Existence of extended Kohn–Sham LDA minimisers for neutral and positive systems

1. Model and statement

Hartree atomic units are used. Nuclei of charges zⱼ > 0 and total charge Z lie at fixed points Xⱼ with |Xⱼ| ≤ R₀, and V(x) = −Σⱼ zⱼ/|x − Xⱼ|. A state is a spin-summed, spin-unpolarised density operator γ on L²(ℝ³) with 0 ≤ γ ≤ 2, finite trace and finite kinetic energy T(γ) = ½Tr(−Δγ). Its density is ρ(x) = γ(x,x). The model is extended in that fractional occupations are allowed, so the states of trace λ form a convex set K(λ). The energy is

E(γ) = T(γ) + ∫Vρ + ½∬ρ(x)ρ(y)/|x − y| + ∫g(ρ).

The exchange-correlation energy density g of the local density approximation (LDA) is assumed continuously differentiable, with g(0) = 0 and

−bρ^(1/3) ≤ g′(ρ) ≤ −aρ^(1/3),  0 < a ≤ b.  (1)

Dirac exchange has a = b = (3/π)^(1/3). Let E∞ be E without V, and let I(λ) and I∞(λ) be the infima of E and E∞ over K(λ).

Theorem. For 0 < N ≤ Z, every minimising sequence for I(N) has a subsequence converging weakly to a minimiser in K(N), and

I(N) < I(m) + I∞(N − m) for 0 ≤ m < N.  (2)

2. Tools

Bounds. The Hoffmann-Ostenhof inequality reads ‖∇√ρ‖₂² ≤ 2T. With the Coulomb inequality ∫|u|²/|x| ≤ ‖u‖₂‖∇u‖₂ it gives ∫Vρ ≥ −Z√(2λT). Hölder's inequality and the Sobolev inequality S‖u‖₆² ≤ ‖∇u‖₂², with S = 3(π/2)^(4/3), give ∫ρ^(4/3) ≤ λ^(5/6)√(2T/S). Hence

E ≥ T − B√T ≥ −B²/4,  B = Z√(2λ) + (3b/4)λ^(5/6)√(2/S).  (3)

The same holds for E∞ with Z = 0. Thus T is bounded along minimising sequences.

Subadditivity. Finite-rank states with compactly supported orbitals approximate any state in energy at fixed trace. Moving two of them apart gives

I(λ + λ′) ≤ I(λ) + I∞(λ′),  (4)

and likewise with I∞ in place of I. Spreading a state by dilation gives I∞ ≤ 0, so both functions are nonincreasing. Replacing γ by sγ with s < 1 gives I(sλ) ≤ I(λ) + O(1 − s), locally uniformly in λ, and likewise for I∞, so both are continuous.

Compactness. Let γₙ be minimising for I(N). By the Banach–Alaoglu and Rellich theorems, a subsequence converges weakly (tested against compact operators) to a state γ of trace m ≤ N, with ρₙ → ρ locally in Lᵖ for 1 ≤ p < 3. The kinetic and Hartree terms are lower semicontinuous, and ∫Vρₙ → ∫Vρ because V tends to zero at infinity. By Lions's lemma, a sequence bounded in H¹ whose L² norms on unit balls tend uniformly to zero tends to zero in L^(8/3). Applied to √ρₙ − √ρ, it leaves two cases along a further subsequence.

(i) ρₙ → ρ in L^(4/3). Then ∫g(ρₙ) converges to ∫g(ρ), and I(N) ≥ E(γ) ≥ I(m). For m < N this is vanishing of the lost charge.

(ii) Dichotomy: there are points yₙ with |yₙ| → ∞ such that γₙ, translated by −yₙ, converges weakly to a cluster η of density σ and trace k, with 0 < k ≤ N − m.

If m = N, case (i) holds and γ is a minimiser. Each route therefore supposes m < N, whence m < Z, and refutes both cases. Inequality (2) then follows from (4), since equality would allow a minimising sequence made of two receding states, whose limit has trace below N.

Cutting. Put χ_R(x) = cos θ(|x| − R), where the fixed smooth function θ rises from 0 on (−∞, −1] to π/2 on [0, ∞). In case (ii), take R > R₀ + 1 and |yₙ| > 2R. Complete χ_R(x) and χ_R(x − yₙ) by a third function so that the squares sum to one. The three states χγₙχ are called αₙ, βₙ and ωₙ, in this order. By the IMS localisation formula their kinetic energies add to T(γₙ) + ½∫ρₙΣ|∇χ|². The Hartree cross terms are nonnegative, and the g terms add up outside the two unit-width shells Ω where the cutoffs vary. Therefore

E(γₙ) ≥ E(αₙ) + E∞(βₙ) + E∞(ωₙ) − C∫_Ω (ρₙ + ρₙ^(4/3)) − ∫_(|x|>R−1) |V|ρₙ,  (5)

with C independent of R and n.

Attraction. Let γ_R = χ_Rγχ_R and η_R = χ_Rηχ_R. Their traces m_R and k_R increase to m and k. Translate η_R by y with |y| = 3R. The supports are disjoint, so the sum is a state, and the kinetic and g terms add. The Coulomb interaction consists of terms 1/|y − w| with |w| ≤ 2R, each of which has mean 1/(3R) over the directions of y, by Newton's theorem. Some direction gives at most the mean, so

I(m_R + k_R) ≤ E(γ_R) + E∞(η_R) − (Z − m_R)k_R/(3R).  (6)

3. Route A: mean-field spectrum and decay of orbitals

Step 1: the limits are minimisers. In case (i), I(N) ≥ E(γ) ≥ I(m) ≥ I(N), so γ attains I(m) and I(N) = I(m).

In case (ii), apply (5) with radii Rₙ → ∞. Let them grow so slowly that |yₙ| > 2Rₙ and that, on the two balls, ρₙ approaches ρ and the translate of σ in L¹ and L^(4/3). Both error terms then tend to zero. With ℓ = N − m − k, semicontinuity and (4) give

I(N) ≥ E(γ) + E∞(η) + I∞(ℓ) ≥ I(m) + I∞(k) + I∞(ℓ) ≥ I(m + k) + I∞(ℓ) ≥ I(N).

All these are equalities. Thus γ attains I(m), η attains I∞(k), and

I(m + k) = I(m) + I∞(k).  (7)

Step 2: the tail binds infinitely many levels. The first variation of E at γ is the Kohn–Sham operator

H = −½Δ + V + ρ∗|x|⁻¹ + g′(ρ).

Since ρ lies in L¹ and L³, the potential is the sum of an L² function and an arbitrarily small bounded function. By Weyl's theorem the essential spectrum is [0, ∞).

For r = |x| > R₀, Newton's theorem bounds the spherical mean of V + ρ∗|x|⁻¹ above by −(Z − m)/r. Take L > R₀ and the normalised function u = sin(π(r/L − 1))/(r√(2πL)) on L < r < 2L, zero elsewhere. Since g′ ≤ 0,

⟨u, Hu⟩ ≤ π²/(2L²) − (Z − m)/(2L).  (8)

This is negative for L > π²/(Z − m). Repeated doubling of L gives disjoint supports, so by the min–max principle H has infinitely many negative eigenvalues.

Step 3: no vanishing. Because K(m) is convex, γ also minimises the linear functional Γ ↦ Tr(HΓ) on K(m). It therefore fills the levels of H from below. Its trace is finite, so it has finite rank, its orbitals have negative eigenvalues, and some normalised eigenfunction ψ with eigenvalue ε < 0 is empty. Adding t|ψ⟩⟨ψ| with small t > 0 gives

I(m + t) ≤ I(m) + tε + o(t).  (9)

Hence I(N) ≤ I(m + t) < I(m), which refutes case (i).

Step 4: the cluster has bound orbitals. Likewise η fills from below the spectrum of H∞ = −½Δ + σ∗|x|⁻¹ + g′(σ), so its occupied orbitals can be chosen as eigenfunctions of H∞. Removing charge t from one with eigenvalue ε′ gives I∞(k − t) ≤ I∞(k) − tε′ + o(t). Together with (4), (7) and (9), this yields

I(m + k) ≤ I(m + t) + I∞(k − t) ≤ I(m + k) + t(ε − ε′) + o(t).

Thus ε′ ≤ ε < 0. The essential spectrum of H∞ is also [0, ∞), so η has finite rank.

Step 5: no dichotomy. By Agmon's estimate, an eigenfunction v below the essential spectrum has exp(c|x|)v in H¹ for some c > 0. There are finitely many orbitals, so cutting γ and η at radius R changes their energies by O(exp(−cR)) for some c > 0. Monotonicity of I, m_R ≤ m and (6) give

I(m + k) ≤ I(m) + I∞(k) − (Z − m)k_R/(3R) + O(exp(−cR)).

For large R the attraction exceeds the remainder, so I(m + k) < I(m) + I∞(k). This contradicts (7) and proves the theorem.

4. Route B: cutting at selected radii and reassembling

Step 1: no vanishing. Take the state t|φ⟩⟨φ| with 0 < t ≤ 2 and φ = √(ζ³/π) exp(−ζr). Its kinetic energy is tζ²/2, its Hartree energy is 5t²ζ/16, and (1) gives g(ρ) ≤ −(3a/4)ρ^(4/3). Integration yields

E∞ ≤ tζ²/2 + (5t²/16 − qt^(4/3))ζ,  q = 81a/(256π^(1/3)).  (10)

The bracket is negative for t < (16q/5)^(3/2), and then a small ζ makes the right side negative. As I∞ is nonincreasing, I∞(λ) < 0 for every λ > 0. By (4), I(N) ≤ I(m) + I∞(N − m) < I(m), which refutes case (i).

Step 2: selecting radii. In case (ii), define

F(R) = ∫_(R−1<|x|<R) (ρ + ρ^(4/3) + σ + σ^(4/3)),  W(R) = ∫_(|x|>R−1) |V|ρ.

Each point belongs to the shell for a range of R of length at most one. By Fubini's theorem F is therefore integrable over R > 1. Since 1/R is not integrable, there is a sequence of radii R → ∞ along which R·F(R) → 0. Moreover,

R·W(R) ≤ [ZR/(R − 1 − R₀)] ∫_(|x|>R−1) ρ → 0,

because ρ is integrable.

Step 3: a lower bound. Fix one of these radii and let n → ∞ in (5). The state αₙ and the translate of βₙ converge weakly to γ_R and η_R, and their densities converge in L¹ and L^(4/3) because their supports are bounded. The trace of ωₙ tends to ℓ_R = N − m_R − k_R. Semicontinuity of the energy and continuity of I∞ give

I(N) ≥ E(γ_R) + E∞(η_R) + I∞(ℓ_R) − C·F(R) − W(R).  (11)

The tails of γ and η are counted in I∞(ℓ_R), so their decay rate does not enter.

Step 4: an upper bound. Bring the cluster back to distance 3R and leave the charge ℓ_R at infinity. By (4) and (6),

I(N) ≤ E(γ_R) + E∞(η_R) + I∞(ℓ_R) − (Z − m_R)k_R/(3R).  (12)

Step 5: no dichotomy. Comparison of (11) and (12) cancels all the energies and leaves

(Z − m_R)k_R/3 ≤ C·R·F(R) + R·W(R).

Along the selected radii the right side tends to zero, while the left side tends to (Z − m)k/3 > 0. This contradiction refutes case (ii) and proves the theorem.

5. The Li⁺ cation

Take one nucleus with Z = 3, N = 2 and Dirac exchange as the assumed functional. The theorem gives a minimiser. Since N < Z, the spectral argument of Route A applies to it with m = N, and (8) is negative for L > 9.87 bohr. The lowest eigenvalue of H is simple by the Perron–Frobenius theorem for Schrödinger operators. Filling from below then puts both electrons in one orbital, so the extended minimiser has integer occupations.

For Dirac exchange (10) is an equality, and the nucleus adds −Ztζ. At t = 2 the best exponent is ζ = Z − 5/8 + 2^(1/3)q ≈ 2.643, giving

I(2) ≤ −ζ² ≈ −6.986 hartree.

The lower bound (3) is I(2) ≥ −B²/4 ≈ −11.54 hartree.

For the loss of one electron, (3) bounds I(1) below by about −5.496 hartree and I∞(1) below by about −0.0498 hartree. At m = 1 the two sides of (2) therefore differ by at least about 1.44 hartree in this model.

The lower bound on the right side of (2) falls as the core keeps more charge m, and it meets the upper bound −ζ² on the left side at m ≈ 1.25. The falling curve is the sum of the bounds (3) on I(m) and I∞(N − m), for Z = 3, N = 2 and Dirac exchange. To the left of the crossing these explicit bounds alone prove (2); to the right they do not decide it, and the strict inequality rests on the theorem.

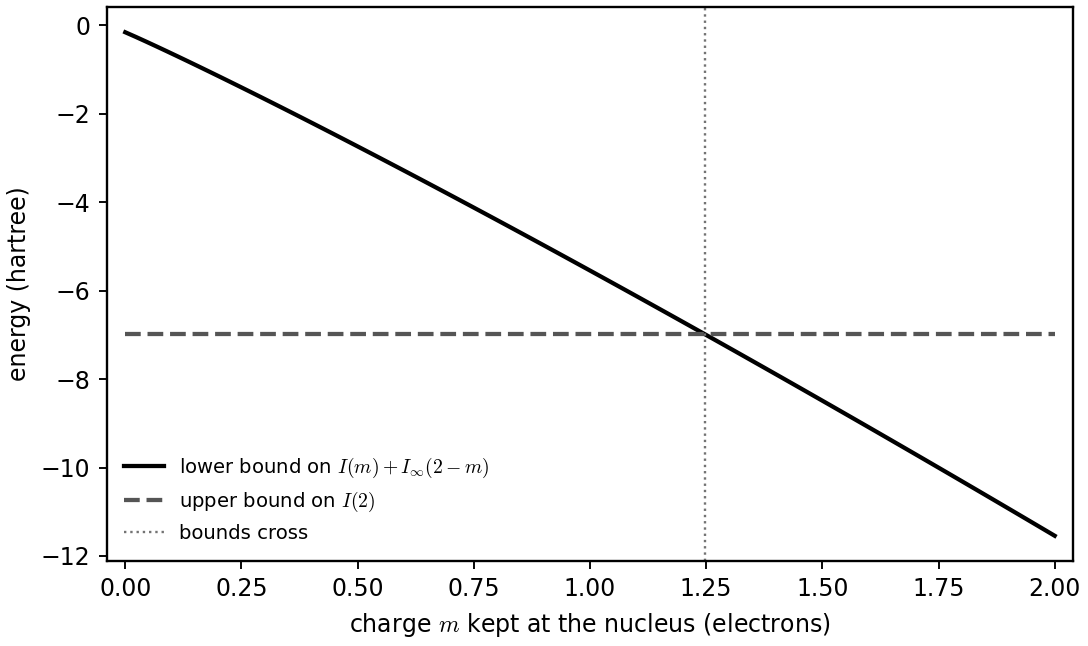

Where the bracket in (10) is negative, minimising over ζ gives −(qt^(4/3) − 5t²/16)²/(2t). This is lowest at t = (16q/9)^(3/2) ≈ 0.233, so I∞(1) is bounded above by about −3.93 × 10⁻⁴ hartree.

6. What each route assumes

Both routes assume fixed point nuclei, Coulomb interactions in three dimensions and the spin-unpolarised constraint 0 ≤ γ ≤ 2. Both use the tools of Section 2, in which the lower bound in (1) and the sign g ≤ 0 control the energy and the cost of cutting. The hypothesis N ≤ Z enters as Z − m > 0 for m < N: a core that has lost charge is positive, even when the whole system is neutral.

Route A uses continuity of g′ to form the Kohn–Sham operators and g′ ≤ 0 to obtain (8). It draws on Weyl's theorem, the min–max principle and Agmon's estimate. It does not use a > 0, so it also covers a = 0, including g = 0. The infinitely many levels give I(N) < I(m), which is weaker than (2) when I∞ < 0; the attraction (6) supplies the rest. For N < Z this route also shows that the minimiser has finite rank and exponentially decaying orbitals.

Route B uses a > 0 to make I∞ negative. It uses (1) through bounds on g and its differences, and needs no Kohn–Sham equation, spectral theory or minimality of γ and η. Integrability of ρ, σ and their 4/3 powers takes the place of exponential decay, making the cost of a selected cut o(1/R) against an attraction of order 1/R.